\section*{Afterglow ions at a floating wall: limits and scaling}

\subsection*{Model}

A plasma of density $n$ and electron temperature $T$ (in energy units) is switched off at $t=0$, when $n=n_0$ and $T=T_0$. Premises:
\begin{itemize}
\item Electrons (mass $m$, charge $-e$) stay uniform and Maxwellian. Ions (mass $M$) are singly charged. Ions and gas, at temperature $T_g$, count as cold: $T\gg T_g$.
\item There is no heating, ionization or recombination in the volume. Particles and energy are lost to a floating wall.
\item The sheath is thin and collisionless. Sheath and presheath follow $T$ instantly. Ions gain $T/2$ in the presheath and enter the sheath at the Bohm speed $u_B=\sqrt{T/M}$.
\item The loss length $d=V/(hA)$ is constant ($V$ volume, $A$ wall area, $h$ ratio of sheath-edge to bulk density).
\end{itemize}
Write the sheath drop as $sT/e$. Equal electron and ion fluxes require $\sqrt{T/2\pi m}\,\exp(-s)=u_B$, so for $M>2\pi m$
\begin{equation}
s=\tfrac12\ln\frac{M}{2\pi m},\qquad E=\left(s+\tfrac12\right)T,
\end{equation}
where $E$ is the ion impact energy. Each lost electron climbs the barrier $(s+\frac12)T$ and brings on average $2T$ to the wall. Hence
\begin{equation}\label{bal}
\frac{dn}{dt}=-\frac{u_B}{d}\,n,\qquad
\frac{d}{dt}\left(\tfrac32 nT\right)=-\left(s+\tfrac52\right)T\,\frac{u_B}{d}\,n .
\end{equation}

\subsection*{Dimensional analysis and the power law}

The six quantities $n_0,T_0,d,M,m,e^2/\varepsilon_0$ involve three dimensions and form three groups: $M/m$, $\lambda_0/d$ and $n_0d^3$, with Debye length $\lambda_0=(\varepsilon_0T_0/n_0e^2)^{1/2}$. Equations \eqref{bal} contain no charge and are homogeneous in $n$, so the last two groups drop out. The energy distribution depends on $E/T_0$ and $M/m$; the unit of time is $\tau_0=d\sqrt{M/T_0}$.

Eliminating $dt$ from \eqref{bal} gives $\frac32\,dT/T=(1+s)\,dn/n$, so $n/n_0=(T/T_0)^p$. Since $T$ falls monotonically, the ions that strike below $E$ are those still present when $T=E/(s+\frac12)$. Their fraction is
\begin{equation}\label{law}
F=x^p,\qquad x=\frac{E}{E_0}=\frac{T}{T_0},\qquad
p=\frac{3}{2(1+s)},\qquad E_0=\left(s+\tfrac12\right)T_0,
\end{equation}
for $0<x\le1$. Averages over the ions are $\langle x^k\rangle=\int x^k\,dF=p/(p+k)$ for $k>-p$. Thus $(s+\frac52)\langle T\rangle=\frac32T_0$: the wall receives the whole initial electron energy.

With $\theta=T_g/T_0$, the cold-ion premise restricts \eqref{law} to $E\gg E_g=\theta E_0$. The law assigns the fraction $\theta^p$ to energies below $E_g$.

\subsection*{Mass ratio}

The exponent and the mean energy have the limits
\begin{equation}
p\simeq\begin{cases}\frac32(1-s), & s\ll1,\\[3pt] \frac{3}{2s}\left(1-\frac1s\right), & s\gg1,\end{cases}
\qquad
\frac{\langle E\rangle}{T_0}=\frac32-\frac{6}{2s+5}\simeq
\begin{cases}\frac3{10}+\frac{12}{25}s, & s\ll\frac52,\\[3pt] \frac32-\frac3s, & s\gg\frac52.\end{cases}
\end{equation}
The crossovers $s=1$ and $s=\frac52$ separate convergence of the series in $s$ from that of the series in $1/s$. As $s\to\infty$, $E_0$ grows without bound while $\langle E\rangle$ saturates: the ions take all the electron energy.

The density $dF/dx=px^{p-1}$ is flat at $s=\frac12$, or $M/m=17.1$. Already a proton has $s=2.84$ and $p=0.391$, so for atomic ions the density rises toward low energy.

The median is
\begin{equation}
E_{1/2}=2^{-1/p}E_0=2^{-2/3}\left(\frac{M}{2\pi m}\right)^{-(\ln2)/3}E_0 .
\end{equation}
At fixed $T_0$ it peaks at $s=3/(2\ln2)-\frac12=1.66$, below the proton value. Heavier ions therefore have a higher mean but a lower median.

The gap between mean and median, both plotted in units of $T_0$ against $M/m$, widens steadily beyond their crossing at $M/m=17.1$, where the distribution is flat. The mean climbs slowly toward $\frac32T_0$, while the median turns over at $M/m=175$. For Hg$^+$ the mean has reached $1.12\,T_0$ and the median has fallen to $0.299\,T_0$.

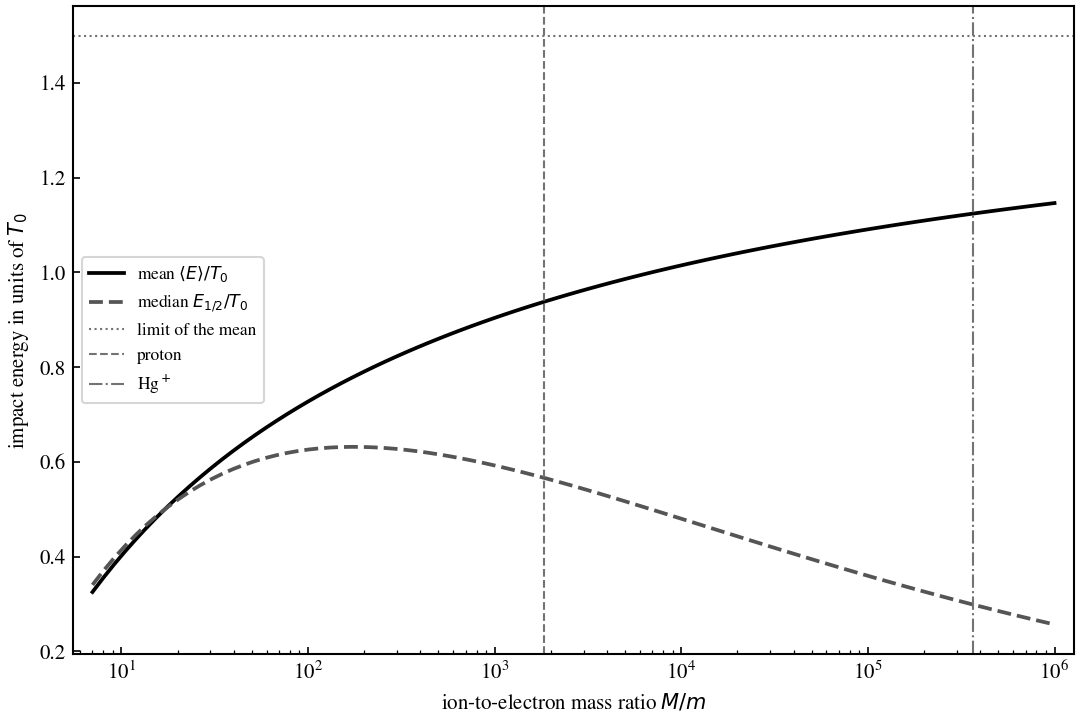

\subsection*{Time}

Equations \eqref{bal} give $dx/dt=-x^{3/2}/(p\tau_0)$, so
\begin{equation}
x=\left(1+\frac t\tau\right)^{-2},\qquad
\frac{n}{n_0}=\left(1+\frac t\tau\right)^{-2p},\qquad
\tau=2p\tau_0=\frac{3d}{1+s}\sqrt{\frac{M}{T_0}} .
\end{equation}
Binomial expansion gives
\begin{equation}
\frac{n}{n_0}\simeq\begin{cases}1-t/\tau_0+p(2p+1)(t/\tau)^2, & t\ll\tau,\\[3pt]
(\tau/t)^{2p}\,(1-2p\tau/t), & t\gg\tau.\end{cases}
\end{equation}
The crossover $t=\tau$ has $E=E_0/4$. The temperature halves at $(\sqrt2-1)\tau$, the density at $(2^{1/2p}-1)\tau$.

An afterglow cut off at $t_1$, where $x=x_1$, delivers the fraction $1-x_1^p$ of the ions, distributed as
\begin{equation}
F_1=\frac{x^p-x_1^p}{1-x_1^p},\qquad x_1\le x\le1 .
\end{equation}
For $t_1\ll\tau$ this is a narrow band below $E_0$, of relative width $2t_1/\tau$. For $t_1\gg\tau$ and $x_1^p\ll1$, $F_1\simeq x^p-(\tau/t_1)^{2p}(1-x^p)$.

\subsection*{Cooling by the gas}

Now admit elastic electron collisions with the cold gas, whose atoms also have mass $M$, at a constant momentum-transfer frequency $\nu$. For $m\ll M$ they add $-\kappa T$ to $dT/dt$, with $\kappa=2m\nu/M$. The new group is $\eta=\kappa\tau/2$. With $y=\sqrt x$,
\begin{equation}
\tau\frac{dy}{dt}=-y(y+\eta),\qquad \tau\frac{d\ln n}{dt}=-2py,
\end{equation}
and division and integration give
\begin{equation}\label{gas}
\frac{n}{n_0}=\left(\frac{y+\eta}{1+\eta}\right)^{2p}.
\end{equation}
Wall and gas cool equally at $y=\eta$, so the crossover energy is $\eta^2E_0$. Far above it, for $\eta\ll y$,
\begin{equation}
\frac{n}{n_0}\simeq x^p\left[1+2p\eta\left(x^{-1/2}-1\right)\right].
\end{equation}
As $T\to0$, \eqref{gas} leaves the fraction $[\eta/(1+\eta)]^{2p}$ in the volume. The ions that do arrive are distributed as
\begin{equation}
F_\eta=\frac{(y+\eta)^{2p}-\eta^{2p}}{(1+\eta)^{2p}-\eta^{2p}}
\simeq y\left[1+\frac{(1-2p)(1-y)}{2\eta}\right],
\end{equation}
the last form for $\eta\gg1$. Strong gas cooling thus replaces the exponent $p$ by $\frac12$, whatever the mass.

\subsection*{Sheath width and ion collisions}

Return to pure wall cooling, with $p<1$. By \eqref{law} the Debye length is
\begin{equation}
\lambda=\lambda_0x^{(1-p)/2},
\end{equation}
which shrinks as the plasma decays. Take the sheath width as $a\lambda$, with $a$ constant. An ion crosses it in less than $a\lambda/u_B$, while $T$ falls at the relative rate $u_B/(pd)$. The product is $\delta=a\lambda/(pd)$. A sheath that is thin ($a\lambda\ll d$) and quasi-static ($\delta\ll1$) at switch-off therefore stays so.

Give the ions a constant mean free path $\ell$, put $\chi=a\lambda_0/\ell$, and hold the wall flux and $T(t)$ at their collisionless values. An ion crosses freely with probability $\exp(-\chi z)$, where $z=\lambda/\lambda_0$. Since $F=z^q$ with $q=2p/(1-p)$, the collision-free fraction is
\begin{equation}
S=q\int_0^1z^{q-1}\exp(-\chi z)\,dz\simeq
\begin{cases}1-\dfrac{2p}{1+p}\chi+\dfrac p2\chi^2, & \chi\ll1,\\[8pt]
\Gamma(1+q)\,\chi^{-q}-\dfrac q\chi\exp(-\chi), & \chi\gg1+q.\end{cases}
\end{equation}
The first form follows by expanding the exponential, the second by extending the integral to infinity and subtracting the tail. For $\chi\gg1+q$, $S$ falls as a power, because the last fraction $\chi^{-q}$ of the ions meets a sheath thinner than $\ell$.

\subsection*{Numbers for Hg$^+$}

Take $M=200.59$ amu, $T_0=2$ eV, $n_0=10^{17}\ \mathrm{m^{-3}}$ and gas at $300$ K. Assume the model parameters $d=2$ cm, $\nu=10^{8}\ \mathrm{s^{-1}}$, $\ell=5$ mm and $a=5$. The results are those of this model.

\begin{center}
\begin{tabular}{ll}
Sheath drop $s$ & $5.49$\\
Exponent $p$ & $0.231$\\
Initial impact energy $E_0$ & $12.0$ eV\\
Mean energy $\langle E\rangle$ & $2.25$ eV\\
Median $E_{1/2}$ & $0.598$ eV\\
Crossover time $\tau$ & $9.43\ \mu$s\\
Time to halve $T$ & $3.91\ \mu$s\\
Time to halve $n$ & $32.8\ \mu$s\\
Gas cooling $\eta$ & $0.0026$\\
Initial sheath transit $\delta$ & $0.036$\\
Sheath collisions $\chi$ & $0.033$
\end{tabular}
\end{center}

An afterglow of $t_1=20\ \mu$s delivers $41$\% of the ions, with energies from $E_0$ down to $1.23$ eV. Over the complete decay, $1-S=1.2$\% of the ions collide in the sheath.

The gas-cooling crossover, $\eta^2E_0=0.080$ meV, lies below $E_g=0.155$ eV. For $E\ge E_g$, \eqref{gas} exceeds $x^p$ by at most $0.92$\% of its value. Of these two lower limits on $E$, the cold-ion premise is thus met first: $T$ reaches $T_g$ at $t=\tau(\theta^{-1/2}-1)=73.5\ \mu$s, when $\theta^p=37$\% of the ions have yet to reach the wall.